# Appendix A. Hyperfine g–u and ortho–para mixing in $\mathrm{H_2^+}$ near dissociation

The attempt in Section A.2 is **wrong**. It ascribes the g–u coupling of $\mathrm{H_2^+}$ to the mass-asymmetry term, which acts in $\mathrm{HD^+}$ and vanishes for two protons. Section A.5 derives the coupling from the contact interaction.

## A.1 Premises and conventions

Spins are in units of $\hbar$, and energies are quoted as frequencies (divided by $h$). The electron spin is $\mathbf S$ and the proton spins are $\mathbf I_1$ and $\mathbf I_2$, with $\mathbf I=\mathbf I_1+\mathbf I_2$ and $\mathbf G=\mathbf S+\mathbf I$. The model has three premises.

1. The nuclei are far apart, and the electron is described by two orthogonal 1s orbitals $|1\rangle$ and $|2\rangle$, one on each nucleus. The $1s\sigma_g$ and $2p\sigma_u$ states are $|g\rangle=(|1\rangle+|2\rangle)/\sqrt2$ and $|u\rangle=(|1\rangle-|2\rangle)/\sqrt2$.
2. The spin Hamiltonian is the atomic contact term. An electron in $|i\rangle$ has the energy $b\,\mathbf S\cdot\mathbf I_i$, with $b$ = 1420 MHz at every internuclear distance $R$.
3. One vibrational level of each electronic state is kept, both with the same rotational quantum number $N$. Their spin-free separation is $\Delta E=E_g-E_u\ge0$. Their real, normalised radial functions have the overlap $f=\int\chi_g\chi_u\,dR$, with signs chosen so that $f\ge0$.

Exchanging the protons swaps $|1\rangle$ and $|2\rangle$, so it multiplies $|g\rangle$ by $+1$ and $|u\rangle$ by $-1$. It multiplies the rotational function by $(-1)^N$ and the nuclear spin function by $(-1)^{I+1}$. Antisymmetry therefore requires $N+I$ to be even for g and odd for u.

We take $N=0$. The g level is then para ($I=0$, $G=1/2$), and the u level is ortho ($I=1$, $G=1/2$ or $3/2$). Energies are measured from $E_u$.

## A.2 The wrong attempt

**Step 1.** In either $|g\rangle$ or $|u\rangle$ the electron is on each proton with probability $1/2$. The hyperfine energy within a level is thus

$$\frac b2\,\mathbf S\cdot\mathbf I=\frac b4\left[G(G+1)-I(I+1)-\frac34\right].\tag{A1}$$

This is $0$ for the para level, and $-b/2$ and $b/4$ for the ortho levels with $G=1/2$ and $3/2$.

**Step 2.** Let the nuclei have masses $m_1$, $m_2$ and separation $\mathbf R=\mathbf R_1-\mathbf R_2$, and let $\mathbf r$ be the electron position measured from their midpoint. The conjugate momenta are $\mathbf P$ and $\mathbf p$. In the centre-of-mass frame the nuclei have momenta $\mathbf P-\mathbf p/2$ and $-\mathbf P-\mathbf p/2$, so the kinetic energy is

$$T=\frac{p^2}{2m_e}+\frac12\left(\frac1{m_1}+\frac1{m_2}\right)\left(P^2+\frac{p^2}4\right)+T_a,\qquad T_a=-\frac12\left(\frac1{m_1}-\frac1{m_2}\right)\mathbf P\cdot\mathbf p.\tag{A2}$$

The labels g and u refer to the inversion $\mathbf r\to-\mathbf r$. The mass-asymmetry term $T_a$ is odd under it. The rest of $T$ is even, and so is the Coulomb energy for equal nuclear charges.

**Step 3.** With the electron on nucleus 1 and nucleus 2 at rest, $\mathbf P=-\mathbf p/2$. With the roles swapped, $\mathbf P=\mathbf p/2$. A 1s orbital has $\langle p^2\rangle=m_eE_h$, where $E_h$ is the Hartree energy. The g–u element is half the difference of the two expectation values of $T_a$, which to first order in $m_e/m_i$ is

$$W_a=\frac{m_eE_h}{4}\left(\frac1{m_1}-\frac1{m_2}\right).\tag{A3}$$

For $\mathrm{HD^+}$, with $m_1$ the proton mass and a deuteron mass $m_2$ of 2.0136 amu, this is 448 GHz.

**Step 4 (wrong).** The g–u coupling of $\mathrm{H_2^+}$ is attributed to this same term:

$$H_{gu}=T_a.\qquad\textbf{(wrong)}\tag{A4}$$

For $m_1=m_2$ it vanishes. The attempt concludes that ortho and para levels do not mix, however small $\Delta E$ is, and that the energies are

$$E_{\rm para}=\Delta E,\qquad E_{{\rm ortho},1/2}=-\frac b2,\qquad E_{{\rm ortho},3/2}=\frac b4.\qquad\textbf{(wrong)}\tag{A5}$$

## A.3 The symptom

In the dissociation limit the two potential curves coincide, and so do the radial functions: $\Delta E=0$ and $f=1$. The system is a hydrogen atom and a distant proton. The atomic term $b\,\mathbf S\cdot\mathbf I_i$ has a triplet at $b/4$ and a singlet at $-3b/4$, and the spin of the distant proton doubles each. The eight states must therefore lie six at $b/4$ and two at $-3b/4$.

Equation (A5) instead puts four states at $b/4$, two at $0$ and two at $-b/2$. **The last two energies do not exist in the atom.**

The sum of the squared eigenvalues locates the loss. It is $3b^2/2$ for the atom and proton, but $3b^2/4$ for (A5). This sum equals the sum of the squared moduli of all matrix elements, so off-diagonal elements contributing $3b^2/4$ are missing. They scale with $b$ and contain no mass difference.

## A.4 The faulty line

The faulty line is (A4). Step 2 identifies $T_a$ as the odd part of the *spin-free* Hamiltonian, and Step 4 takes it for the odd part of the whole Hamiltonian. Step 1 gives the diagonal elements of the contact term correctly, but its element between $|g\rangle$ and $|u\rangle$ was left unexamined.

Borrowing the $\mathrm{HD^+}$ value of (A3) would not repair the argument. Whatever its coefficient, $T_a$ contains no spin operator and commutes with $\mathbf I^2$, so it has no element between $I=0$ and $I=1$. The required operator must be odd both under electron inversion and under exchange of the nuclear spins.

## A.5 The mended derivation

Define $\tau=|g\rangle\langle u|+|u\rangle\langle g|$, so that $|1\rangle\langle1|=(1+\tau)/2$ and $|2\rangle\langle2|=(1-\tau)/2$. Premise 2 gives

$$H_{\rm hf}=b\,|1\rangle\langle1|\,\mathbf S\cdot\mathbf I_1+b\,|2\rangle\langle2|\,\mathbf S\cdot\mathbf I_2=\frac b2\,\mathbf S\cdot(\mathbf I_1+\mathbf I_2)+\frac b2\,\tau\,\mathbf S\cdot(\mathbf I_1-\mathbf I_2).\tag{A6}$$

The first term is (A1), and the second replaces (A4). Both $\tau$ and $\mathbf D=\mathbf I_1-\mathbf I_2$ change sign under proton exchange. Their product is even, so the mixing preserves the antisymmetry of the total state.

The coupling is a scalar in spin space and does not act on the rotational function. It conserves $N$, $G$ and the projection $M_G$. The $G=3/2$ level has no para partner and stays at $b/4$.

Let $|s\rangle$ be the nuclear singlet $(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$ and $|t_m\rangle$ the triplet. Then $D_z|s\rangle=|t_0\rangle$ and $D_+|s\rangle=-\sqrt2\,|t_1\rangle$. With the electron spin written first, the states with $G=M_G=1/2$ are

$$|{\rm para}\rangle=|{\uparrow}\rangle|s\rangle,\qquad|{\rm ortho}\rangle=\sqrt{\tfrac13}\,|{\uparrow}\rangle|t_0\rangle-\sqrt{\tfrac23}\,|{\downarrow}\rangle|t_1\rangle.$$

Using $\mathbf S\cdot\mathbf D=S_zD_z+\tfrac12(S_+D_-+S_-D_+)$, we find

$$\mathbf S\cdot\mathbf D\,|{\rm para}\rangle=\frac12|{\uparrow}\rangle|t_0\rangle-\frac1{\sqrt2}|{\downarrow}\rangle|t_1\rangle=\frac{\sqrt3}2\,|{\rm ortho}\rangle.\tag{A7}$$

The electronic factor is $\langle u|\tau|g\rangle=1$, and the radial integral supplies $f$. In the basis (g para, u ortho) the $G=1/2$ block is

$$H=\begin{pmatrix}\Delta E&W\\W&-b/2\end{pmatrix},\qquad W=\frac{\sqrt3}{4}\,bf.\tag{A8}$$

With $d=\Delta E+b/2$, its eigenvalues are

$$E_+=\Delta E+\delta,\qquad E_-=-\frac b2-\delta,\qquad\delta=\sqrt{\frac{d^2}4+W^2}-\frac d2.\tag{A9}$$

The upper state is $\cos\theta\,|g,{\rm para}\rangle+\sin\theta\,|u,{\rm ortho}\rangle$, with $\tan2\theta=2W/d$. To leading order in $b/\Delta E$,

$$\theta\simeq\frac{\sqrt3}{4}\,\frac{bf}{\Delta E},\qquad\delta\simeq\frac{3b^2f^2}{16\,\Delta E}.\tag{A10}$$

For $\Delta E=0$ and $f=1$, the block gives $\theta=\pi/6$ and $\delta=b/4$. Hence $E_+=b/4$ and $E_-=-3b/4$, and with the four $G=3/2$ states the atomic spectrum is restored. The element $W$ occurs twice in each of the blocks $M_G=\pm1/2$, which supplies the missing $4W^2=3b^2/4$.

The mended eigenvalues (A9) are plotted against $\Delta E$ beside the wrong $G=1/2$ energies (A5), with $b$ = 1420 MHz and the overlap held at $f=1$. At $\Delta E=0$ the mended levels meet the atomic triplet at $b/4$ and the singlet at $-3b/4$, whereas the wrong ones end at $0$ and $-b/2$. The coupling pushes each level away from the other by $\delta$, which falls from $b/4$ as $\Delta E$ grows.

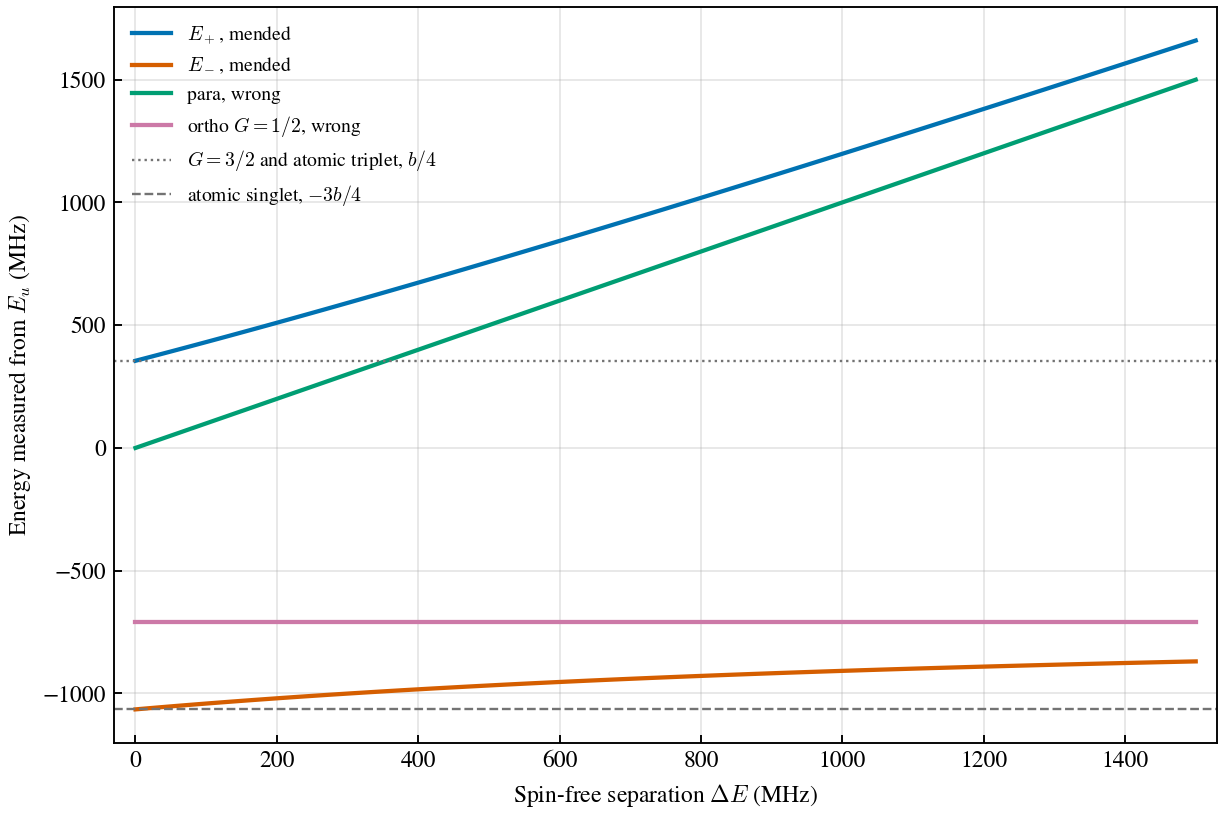

## A.6 Size of the error

Take $v=19$ of $1s\sigma_g$ and $v=0$ of $2p\sigma_u$, both with $N=0$. We model this pair with an assumed separation $\Delta E$ of 80 GHz and an assumed overlap $f$ of 0.5. The following values, from (A8) and (A9), belong to this model.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Coupling $W$ (MHz) | 0 | 307 |
| Mixing angle $\theta$ (rad) | 0 | 0.00381 |
| Ortho weight $\sin^2\theta$ in $v=19$ | 0 | 1.45 × 10⁻⁵ |
| Upward shift $\delta$ of $v=19$ (MHz) | 0 | 1.17 |
| Interval from $G=1/2$ to $G=3/2$ in $v=0$ (MHz) | 1065.00 | 1066.17 |

The leading-order angle (A10) is 0.00384 rad, which exceeds the tabulated one by 0.89 %.

The wrong attempt misses the whole ortho–para mixing. It makes the hyperfine interval of $v=0$ too small by 1.17 MHz, and the separation of the two $G=1/2$ levels too small by 2.34 MHz. In the dissociation limit its error in each $G=1/2$ level becomes $b/4$, or 355 MHz.